# Choosing a counterterm for a scalar potential

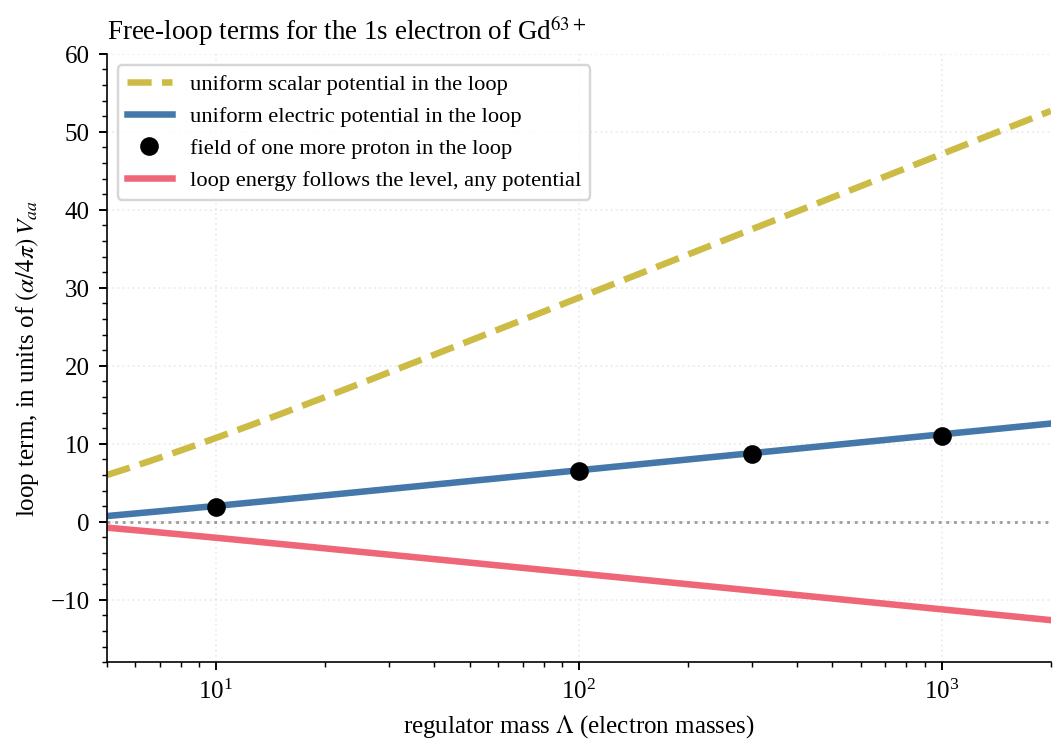

**Need.** A weak uniform scalar potential, which adds to the electron's mass, acts on the 1s electron of Gd⁶³⁺. It is a theoretical probe, and the nucleus is a point. With the free electron's mass correction removed, the one-loop level shift is regulated by subtracting the exchange of a fictitious photon of mass $\Lambda$. Add one term, $-C\ln\Lambda^2$ in the units of the vertical axis, so that the result drifts by less than 3 units between $\Lambda=100$ and $2000$. Choose a whole number $C$.

**Choice.** Two loop terms set $C$. The dashed yellow line has the potential acting inside the loop; the salmon line has the loop's energy argument following the shifted level. Between $\Lambda=100$ and the right edge, yellow climbs by about 24 units. Read the fall of salmon over the same stretch and subtract it from that climb. Divide the remainder by the growth of $\ln\Lambda^2$, which is $2\ln 20=5.99$. The nearest whole number is $C=3$.

The potential also changes the wave function, but there the logarithms of the free loop and the loop with one nuclear interaction combine into a multiple of $E-H$ (1s energy minus Hamiltonian), which gives zero on the 1s state. Nuclear-field corrections to the two plotted terms converge.

**Margin.** Four heights, each read to within 0.5 unit, can put the net climb wrong by at most 2 units, so the drift limit is met with at least about 1 unit to spare. Choosing 2 or 4 would leave a drift of about 6 units, twice the limit.

**The same number without a nucleus.** For a free electron of mass $m$, the loop's mass correction grows as $3(\alpha/4\pi)\,m\ln\Lambda^2$, where $\alpha$ is the fine-structure constant. A scalar potential $\phi$ replaces $m$ by $m+\phi$, so the correction to be subtracted grows by $3(\alpha/4\pi)\,\phi\ln\Lambda^2$. The net slope for a bound electron and the mass correction of a free one therefore give the same coefficient.

**Transfer.** Now replace the scalar potential by a uniform electric one. Use the blue line with the salmon line to choose $C$ again.